# Double occupation in the CASSCF Fock matrix: a lone pair of H₂O

## Conventions and result

Orbitals are real and orthonormal, and $\Psi$ is a real, normalised complete-active-space (CAS) state. Index $i$ is inactive, $v,w,x,y$ are active, $a$ is virtual, and $m,n,p,q,r,s$ are general. With spin-summed excitation operators $E_{pq}$, the densities are $D_{pq}=\langle E_{pq}\rangle$ and $d_{pqrs}=\langle E_{pq}E_{rs}-\delta_{qr}E_{ps}\rangle$. In chemists' notation, the generalised Fock matrix is

$$F_{mn}=\sum_q D_{mq}h_{nq}+\sum_{qrs}d_{mqrs}(nq|rs).$$

The rotation $\phi_m\to\phi_m\cos\theta+\phi_n\sin\theta$, $\phi_n\to\phi_n\cos\theta-\phi_m\sin\theta$ has the energy gradient $2(F_{mn}-F_{nm})$ at $\theta=0$. Define $G=F^I+F^A$, with

$$F^I_{pq}=h_{pq}+\sum_i[2(pq|ii)-(pi|iq)],\qquad F^A_{pq}=\sum_{vw}D_{vw}[(pq|vw)-\tfrac12(pv|wq)].$$

The blocks are

$$F_{iq}=2G_{qi},\qquad F_{vq}=\sum_wD_{vw}F^I_{qw}+\sum_{wxy}d_{vwxy}(qw|xy),\qquad F_{aq}=0.$$

Rotations within the inactive or virtual space leave $\Psi$ unchanged, and those within the active space are absorbed by the configuration coefficients. This leaves $n_{\rm in}n_{\rm act}+n_{\rm in}n_{\rm virt}+n_{\rm act}n_{\rm virt}$ orbital parameters.

## Where double occupation enters

The first block assumes that the orbital is full in every configuration, $a^\dagger_{i\sigma}\Psi=0$. For any orbital $m$, anticommuting its creation operator to the right gives

$$D_{mq}=2\delta_{mq}-\sum_\sigma\langle a_{q\sigma}a^\dagger_{m\sigma}\rangle,$$

$$d_{mqrs}=2\delta_{mq}D_{rs}-\delta_{ms}D_{rq}-\sum_{\sigma\tau}\langle a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}a^\dagger_{m\sigma}\rangle.$$

For a full orbital both sums vanish, leaving $F_{mq}=2G_{qm}$. Since $G$ is symmetric, the gradient between two full orbitals is zero.

Otherwise the orbital has a hole population $\eta=2-D_{mm}=\sum_\sigma\|a^\dagger_{m\sigma}\Psi\|^2$. By the Cauchy–Schwarz inequality, the sums are then at most of order $\sqrt\eta$.

## The first correction

CAS(8,6) for water leaves one inactive orbital $i$, the oxygen 1s. Our model keeps two configurations of this space. Both contain $i$ and three full active orbitals. The last electron pair occupies the out-of-plane lone pair $l$ in $\Phi_1$ and an in-plane antibonding orbital $u$ in $\Phi_2$:

$$\Psi=c_1\Phi_1-c_2\Phi_2,\qquad c_1=\sqrt{1-\eta/2},\quad c_2=\sqrt{\eta/2}.$$

Within the pair, the nonzero density elements are $D_{ll}=d_{llll}=2-\eta$, $D_{uu}=d_{uuuu}=\eta$ and $d_{lulu}=d_{ulul}=-\sqrt{\eta(2-\eta)}$. Let $f$ be $h$ plus the Coulomb and exchange field of the four shared orbitals. Then

$$F_{lq}=(2-\eta)[f_{ql}+(ql|ll)]-\sqrt{\eta(2-\eta)}\,(qu|lu),$$

$$2G_{ql}=2f_{ql}+(2-\eta)(ql|ll)+\eta[2(ql|uu)-(qu|lu)].$$

Their difference $C_q=F_{lq}-2G_{ql}$ is the correction to the inactive formula:

$$\boxed{C_q=-\sqrt{\eta(2-\eta)}\,(qu|lu)-\eta\,[f_{ql}+2(ql|uu)-(qu|lu)]}$$

At fixed integrals its leading term is $-\sqrt{2\eta}\,(qu|lu)$, linear in the amplitude $c_2$.

To fix $\eta$, write $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$. Let $\varepsilon_p$ be the diagonal elements of the closed-shell Fock operator of $\Phi_1$, so that $f_{ll}=\varepsilon_l-J_{ll}$. With $E_1$ the energy of $\Phi_1$,

$$E=E_1+\tfrac12\eta\Delta-\sqrt{\eta(2-\eta)}\,K_{lu},$$

$$\Delta=2(\varepsilon_u-\varepsilon_l)+J_{ll}+J_{uu}-4J_{lu}+2K_{lu}.$$

Minimising $E$ gives

$$\eta=1-\frac{\Delta}{\sqrt{\Delta^2+4K_{lu}^2}}.$$

## The rotation that was redundant

Rotate $l$ into $i$. The gradient is $2C_i$, which vanishes here because $l$ is odd under reflection in the molecular plane, while $i$ and $u$ are even. The same symmetry makes $\Delta$ and $K_{lu}$ even in $\theta$, so relaxation of $\eta$ does not contribute to the curvature at $\theta=0$.

The rotation leaves $\Phi_1$, its energy and its Fock operator unchanged. A quantity $X_l$ quadratic in $\phi_l$ has the second derivative $X_l''=2(X_i-X_l)$, and the quartic integral has $J_{ll}''=4(J_{il}-J_{ll})+8K_{il}$. With all other orbitals fixed,

$$E''=2\sqrt{\eta(2-\eta)}\,(K_{lu}-K_{iu})+\tfrac12\eta\Delta'',$$

$$\Delta''=4(\varepsilon_l-\varepsilon_i)+8(J_{lu}-J_{iu})-4(K_{lu}-K_{iu})+4(J_{il}-J_{ll})+8K_{il}.$$

Both terms of $E''$ vanish as $\eta\to0$, where the rotation becomes redundant. For scale, rotating $i$ into the empty $u$ in $\Phi_1$ alone has the curvature

$$E''_{\rm ref}=4(\varepsilon_u-\varepsilon_i)-4J_{iu}+12K_{iu}.$$

## Size in the water model

All parameters below are assumed, so the results belong to the model. Energies are in hartree, $E_{\rm h}$, and angles in radians.

| Assumed parameters | Values in $E_{\rm h}$ |
|---|---|
| $\varepsilon_i,\ \varepsilon_l,\ \varepsilon_u$ | −20, −0.5, 0.7 |
| $J_{ll},\ J_{uu},\ J_{lu}$ | 0.75, 0.6, 0.55 |
| $J_{il},\ J_{iu}$ | 1.0, 0.8 |
| $K_{lu},\ K_{il},\ K_{iu}$ | 0.04, 0.03, 0.02 |

They give $\Delta$ = 1.63 $E_{\rm h}$ and $\eta$ = 0.00120, a lone-pair occupation of 1.9988.

| Quantity in $E_{\rm h}$ | Square-root term | Term linear in $\eta$ | Sum |
|---|---|---|---|
| $C_l$ | −0.00196 | 2.28 × 10⁻⁴ | −0.00173 |
| $E''$ | 0.00196 | 0.0464 | 0.0483 |

The square-root term dominates $C_l$, and the whole correction is 0.17 % of $|2G_{ll}|$. In the curvature the linear term is the larger one, because the deep core level makes $\Delta''$ = 77.2 $E_{\rm h}$, of which $4(\varepsilon_l-\varepsilon_i)$ supplies 78 $E_{\rm h}$.

Against $E''_{\rm ref}$ = 79.8 $E_{\rm h}$, the core–lone-pair curvature is smaller by a factor of 1700. The rotation counts as one of the $n_{\rm in}n_{\rm act}$ parameters, but it is nearly redundant: a small perturbing gradient $g$ along it produces the Newton step $-g/E''$, larger by that same factor than along the reference rotation.

The core–lone-pair curvature falls ever further below $E''_{\rm ref}$ as the lone pair fills, first in proportion to $\eta$ and then, below $\eta$ ≈ 2.1 × 10⁻⁶, as $\sqrt\eta$. The plot shows $E''$ and its two terms on logarithmic axes, with $\eta$ treated as a free parameter and the orbital energies and integrals held at their assumed values. The water model, at $\eta$ = 0.00120, lies well inside the linear regime.

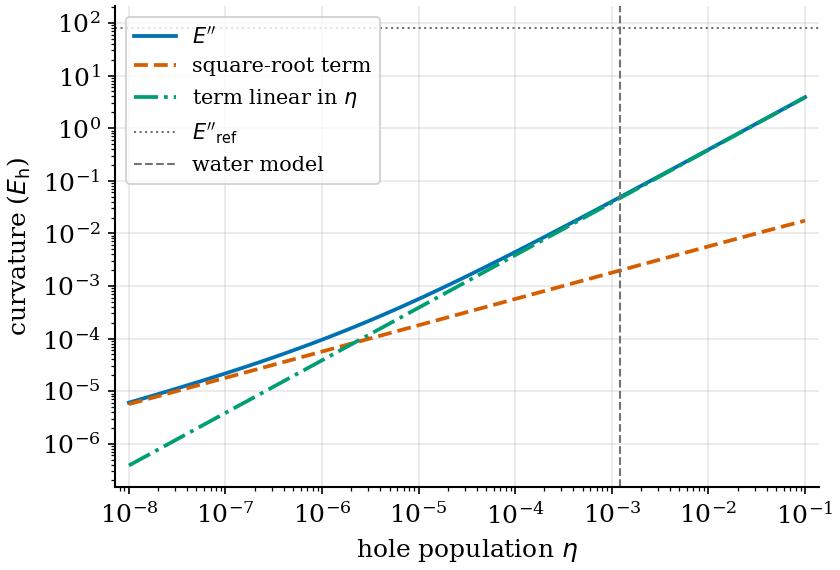

